## Feed-independent hydrogen threshold for nitride growth from a trichloride

A group-III metal M enters a hot zone as the trichloride vapour MCl$_3$, together with ammonia, hydrogen and an inert carrier. Hydrogen reduces part of the trichloride to the monochloride MCl and releases HCl. The monochloride can deposit the nitride MN, while HCl and hydrogen oppose the deposition. The aim is to find the hydrogen pressure at which the equilibrated gas changes from depositing MN to leaving it in the vapour.

### Premises and conventions

The two independent reactions are

$$
\mathrm{MCl + NH_3 \rightleftharpoons MN(s) + HCl + H_2},\tag{1}
$$

$$
\mathrm{MCl_3 + H_2 \rightleftharpoons MCl + 2\,HCl}.\tag{2}
$$

The derivation rests on these premises.

1. The gas is ideal, at uniform temperature $T$ and total pressure $P$.
2. MN is a pure solid of unit activity, and no other condensed phase forms.
3. The metal-bearing vapour species are MCl and MCl$_3$. Ammonia is not lost by decomposition, and the carrier does not react.
4. The feed contains MCl$_3$, H$_2$, NH$_3$ and carrier, but no HCl and no MCl.
5. The gas reaches equilibrium in reaction (2). Where solid is present at equilibrium, reaction (1) is at equilibrium too.
6. Hydrogen and ammonia are in excess: the amount of MCl$_3$ fed is small compared with the amount of either.

Equilibrium constants are written with partial pressures:

$$
K_1=\left(\frac{P_{\rm HCl}P_{\rm H_2}}{P_{\rm MCl}P_{\rm NH_3}}\right)_{\rm eq},\qquad
K_2=\left(\frac{P_{\rm MCl}P_{\rm HCl}^2}{P_{\rm MCl_3}P_{\rm H_2}}\right)_{\rm eq}.\tag{3}
$$

Reaction (1) has two gas molecules on each side, so $K_1$ is a pure number. Reaction (2) produces one additional gas molecule, so $K_2$ has the dimension of pressure. Both depend on temperature alone under the stated premises.

### What the atomic balances fix

Consider a parcel of feed with $n_0$ moles of MCl$_3$, $n_{\rm H}^0$ of H$_2$ and $n_{\rm N}^0$ of NH$_3$. After reaction it holds $n_1$ moles of MCl, $n_3$ of MCl$_3$, $n_c$ of HCl, $n_{\rm H}$ of H$_2$, $n_{\rm N}$ of NH$_3$ and $n_s$ of solid MN. Conservation of metal and of chlorine gives

$$
n_1+n_3+n_s=n_0,\tag{4}
$$

$$
n_1+3n_3+n_c=3n_0.\tag{5}
$$

Three times (4) minus (5) removes both the unreacted trichloride and the feed:

$$
2n_1+3n_s-n_c=0
\quad\Longrightarrow\quad
n_c=2n_1+3n_s.\tag{6}
$$

This relation carries the result. Each metal atom arrives with three chlorine atoms. An atom that leaves the trichloride as MCl retains one of them and releases two as HCl. An atom that enters the nitride releases all three.

Conservation of nitrogen gives $n_{\rm N}=n_{\rm N}^0-n_s$. Conservation of hydrogen atoms gives

$$
n_c+2n_{\rm H}+3n_{\rm N}=2n_{\rm H}^0+3n_{\rm N}^0 .
$$

Inserting $n_{\rm N}$ and (6),

$$
2n_{\rm H}=2n_{\rm H}^0+3n_s-(2n_1+3n_s)
\quad\Longrightarrow\quad
n_{\rm H}=n_{\rm H}^0-n_1.\tag{7}
$$

Since $n_1\le n_0$ and $n_s\le n_0$, neither hydrogen nor ammonia changes by more than $n_0$. The amount of gas changes by

$$
(n_0-n_s)+(2n_1+3n_s)-n_1-n_s-n_0=n_1+n_s\le n_0 .
$$

By premise 6 all these changes are small fractions of the initial amounts. To leading order, therefore, $P_{\rm H_2}$ and $P_{\rm NH_3}$ retain their feed values, and the other partial pressures are proportional to the mole numbers with a fixed factor.

### The driving force for the first solid

Let the gas reach equilibrium in reaction (2) before any nitride has formed. Then $n_s=0$, and (6) becomes $n_c=2n_1$. The amount $n_1$ is positive: if it were zero, $n_c$ would also be zero, the quotient of reaction (2) would vanish, and the reaction would run forward because $K_2>0$.

The chemical potential of an ideal gas species is $\mu_i=\mu_i^\circ+RT\ln(P_i/P^\circ)$, with $P^\circ$ the standard pressure. The affinity of reaction (1), defined as the chemical potentials of its reactants minus those of its products, is therefore

$$
A_1=-\Delta G_1^\circ-RT\ln Q_1,\qquad
Q_1=\frac{P_{\rm HCl}P_{\rm H_2}}{P_{\rm MCl}P_{\rm NH_3}}.
$$

The standard pressures cancel in $Q_1$. At equilibrium $A_1=0$ and $Q_1=K_1$, so $-\Delta G_1^\circ=RT\ln K_1$ and

$$
A_1=RT\ln\frac{K_1}{Q_1}.\tag{8}
$$

At constant temperature and pressure the Gibbs energy falls when the reaction advances in the direction of positive affinity. The first solid is thus favoured when $Q_1<K_1$.

All species share one gas volume, so $P_{\rm HCl}/P_{\rm MCl}=n_c/n_1=2$. Hence

$$
Q_1=\frac{2P_{\rm H_2}}{P_{\rm NH_3}},\qquad
A_1=RT\ln\frac{K_1P_{\rm NH_3}}{2P_{\rm H_2}}.\tag{9}
$$

The condition $A_1>0$ is

$$
\boxed{\,P_{\rm H_2}<\tfrac12K_1P_{\rm NH_3}\,}\tag{10}
$$

Neither the trichloride feed nor $K_2$ appears. A larger feed raises the pressure of MCl, which promotes reaction (1). It raises the pressure of HCl by the same factor, which opposes reaction (1) equally. The constant $K_2$ determines how much trichloride is reduced, but every MCl molecule so formed is accompanied by two HCl molecules.

The nitride can also be written as forming directly from the trichloride. The sum of (1) and (2) is

$$
\mathrm{MCl_3+NH_3\rightleftharpoons MN(s)+3\,HCl},\qquad K_3=K_1K_2.\tag{11}
$$

Its affinity is the sum of the affinities of (1) and (2). The affinity of (2) is zero in the equilibrated gas, so reaction (11) has the affinity $A_1$ and gives the same threshold.

### The complete equilibrium with solid

The affinity gives the tendency to form the first solid. The final state can be found as well, and it confirms that (10) is both necessary and sufficient for an equilibrium deposit. Write

$$
x=P_{\rm MCl},\quad y=P_{\rm MCl_3},\quad z=P_{\rm HCl},
$$

and let $P_0$ be the feed pressure of MCl$_3$. Let $s$ be the amount of deposited MN expressed on the same pressure scale, so that $s/P_0=n_s/n_0$. Define

$$
\kappa=\frac{K_1P_{\rm NH_3}}{P_{\rm H_2}},\qquad q=K_2P_{\rm H_2}.
$$

With solid present, reaction (1) requires $z=\kappa x$, and relation (6) requires $z=2x+3s$. Equating the two,

$$
s=\frac{\kappa-2}{3}\,x.\tag{12}
$$

Since $x>0$, a positive amount of solid requires $\kappa>2$, which is condition (10).

To show that the state exists when $\kappa>2$, use reaction (2):

$$
y=\frac{xz^2}{q}=\frac{\kappa^2x^3}{q}.
$$

The metal balance $x+y+s=P_0$ becomes

$$
\frac{\kappa+1}{3}\,x+\frac{\kappa^2}{q}\,x^3=P_0.\tag{13}
$$

The left side rises strictly from zero without bound as $x$ rises from zero. There is consequently one positive root for each positive feed pressure, and (12) then gives a positive deposit. For $\kappa\le2$ no equilibrium with $s>0$ exists. The gas then settles in the solid-free state, where $z=2x$ and

$$
x+\frac{4x^3}{q}=P_0.\tag{14}
$$

At $\kappa=2$ equations (13) and (14) coincide, so the two branches join at the threshold.

### The yield does depend on the feed

The position of the threshold is independent of $P_0$, but the fraction of metal deposited above it is not. Let

$$
\xi=\frac{x}{P_0},\qquad \varphi=\frac{P_0^2}{q},\qquad \eta=\frac{s}{P_0}.
$$

Dividing (12) and (13) by $P_0$ gives

$$
\eta=\frac{\kappa-2}{3}\,\xi,\qquad
\frac{\kappa+1}{3}\,\xi+\kappa^2\varphi\,\xi^3=1.\tag{15}
$$

The left side of the second equation increases with $\xi$ and with $\varphi$. If $\varphi$ rises, $\xi$ must fall to maintain the value 1. At fixed temperature and fixed hydrogen and ammonia pressures with $\kappa>2$, a larger feed therefore lowers the deposited fraction $\eta$.

For $\varphi\to0$ the cubic term vanishes, and

$$
\eta\to\frac{\kappa-2}{\kappa+1}.\tag{16}
$$

In this limit all metal left in the vapour is MCl. For finite $\varphi$ some of it is MCl$_3$, and the yield is below (16).

Near the threshold, vary the ammonia pressure at fixed hydrogen pressure, so that $\varphi$ stays fixed while $\kappa$ changes. Because $\xi$ is continuous in $\kappa$, (15) gives

$$
\left.\frac{d\eta}{d\kappa}\right|_{\kappa=2^+}=\frac{\xi_0}{3},\qquad
\xi_0+4\varphi\xi_0^3=1.\tag{17}
$$

The feed changes the slope with which the yield leaves zero, but not the point at which it does so.

### Which premises produce the independence

**Excess hydrogen.** At the threshold $n_s=0$, so ammonia is unconsumed, while (7) gives $n_{\rm H}=n_{\rm H}^0-n_1$. Since $Q_1=2n_{\rm H}/n_{\rm N}$ for the actual amounts, the boundary in terms of the hydrogen fed is

$$
n_{\rm H}^0=\tfrac12K_1n_{\rm N}^0+n_1.\tag{18}
$$

The correction $n_1$ lies between zero and $n_0$. Condition (10) thus holds for the equilibrated partial pressures even without excess. The excess premise permits the feed pressures to be used in their place.

**No added HCl.** Suppose the feed carries $b$ moles of HCl per mole of MCl$_3$, with $b>0$. The right side of (5) becomes $(3+b)n_0$, and (6) becomes

$$
n_c=bn_0+2n_1+3n_s.
$$

In the solid-free gas $z/x=2+b/\xi_b$, where $\xi_b=x/P_0$. Deposition now requires

$$
\kappa>2+\frac{b}{\xi_b},\qquad
\xi_b\left[1+\varphi(b+2\xi_b)^2\right]=1.\tag{19}
$$

The second equation follows from the metal balance $x+y=P_0$ with $y=xz^2/q$. Its left side increases with both $\xi_b$ and $\varphi$, so $\xi_b$ falls as the feed rises at fixed $b$. The value of $\kappa$ needed for deposition then rises with the feed. Setting $b=0$ removes this dependence.

**The set of chlorides.** A dimer M$_2$Cl$_6$ adds two metal atoms and six chlorine atoms per molecule to the balances. Its contribution to three times the metal balance minus the chlorine balance is $3\cdot2-6=0$. Relation (6) and the threshold are unchanged.

A dichloride MCl$_2$, present in amount $n_2$, contributes $3-2=1$ per molecule. Then $n_c=2n_1+n_2+3n_s$, and deposition requires $\kappa>2+n_2/n_1$. Equilibrium in $\mathrm{MCl+HCl\rightleftharpoons MCl_2+\tfrac12H_2}$ makes $n_2/n_1$ proportional to $z$ at fixed hydrogen pressure. Since $0<z\le3P_0$, the pressure $z$ tends to zero with the feed and cannot be independent of it. The threshold would then depend on the feed, which is why premise 3 excludes the dichloride.

**Equilibration.** At the inlet there is no HCl, so the quotient of reaction (11) is zero and its affinity is positive at any hydrogen pressure. Solid may form there before reaction (2) has equilibrated. If $\kappa<2$, equation (12) shows that such solid cannot remain when the closed parcel reaches full equilibrium. Condition (10) therefore describes the equilibrated gas, not the first contact of the reactants.

### Numerical illustration: a model of InN from InCl$_3$

Take M = In at 773.15 K, with an ammonia pressure of 40000 Pa. The equilibrium constants are assumed parameters of the model: $K_1=$ 0.1 and $K_2=$ 0.1 Pa. The numbers below belong to this model and are not measured properties of InN.

Condition (10) places the threshold at

$$
P_{\rm H_2}^{*}=\tfrac12K_1P_{\rm NH_3},
$$

which is 2000 Pa. Consider first a hydrogen pressure of 1000 Pa, below the threshold. Here $\kappa=$ 4, and (9) gives an affinity of 4460 J/mol for the first solid.

For three feed pressures, (14) gives the solid-free gas and (15) gives the final yield:

| InCl$_3$ feed (Pa) | InCl before deposition (Pa) | HCl before deposition (Pa) | In deposited at equilibrium (%) |
|---:|---:|---:|---:|
| 1 | 0.964 | 1.93 | 38.7 |
| 10 | 5 | 10 | 20.7 |
| 30 | 8.17 | 16.3 | 11.4 |

In every row the HCl pressure before deposition is twice the InCl pressure, so the affinity is the same for all three feeds. The deposited fraction falls as the feed rises, in agreement with (15).

At a hydrogen pressure of 4000 Pa, above the threshold, $\kappa=$ 1 and the affinity is −4460 J/mol. Its negative sign means that none of the three feeds deposits InN at equilibrium.

The percentage of indium deposited at equilibrium is plotted against the hydrogen pressure for the three InCl$_3$ feeds, with the ammonia pressure held at 40000 Pa, the temperature at 773.15 K, and $K_1$ and $K_2$ at their assumed values. Below the threshold a larger feed gives a lower curve, but all three curves reach zero at the same hydrogen pressure, $P_{\rm H_2}^{*}=$ 2000 Pa.

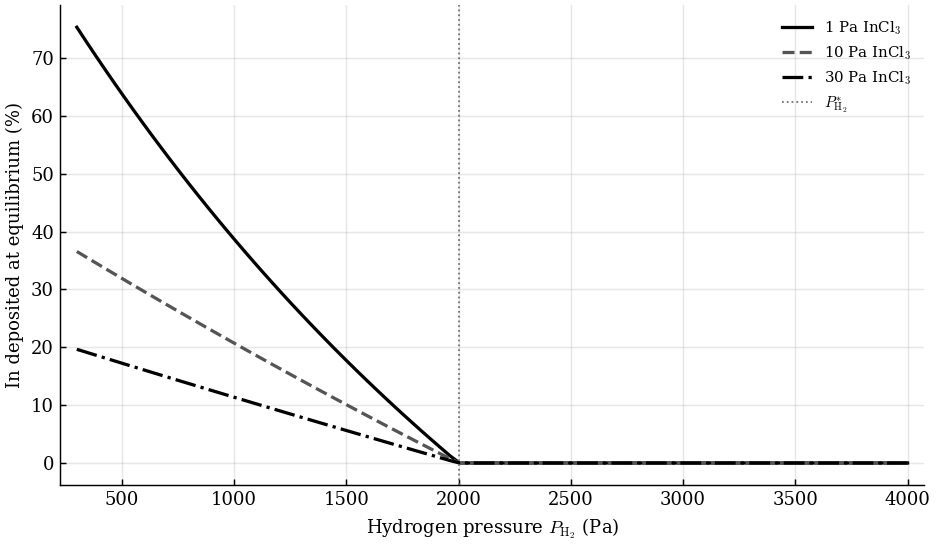

By (18), hydrogen consumption raises the threshold in the feed by at most the InCl$_3$ feed. For the largest feed in the table this bound is 1.5 % of $P_{\rm H_2}^{*}$. Within that bound, the model has one hydrogen threshold for all three feeds.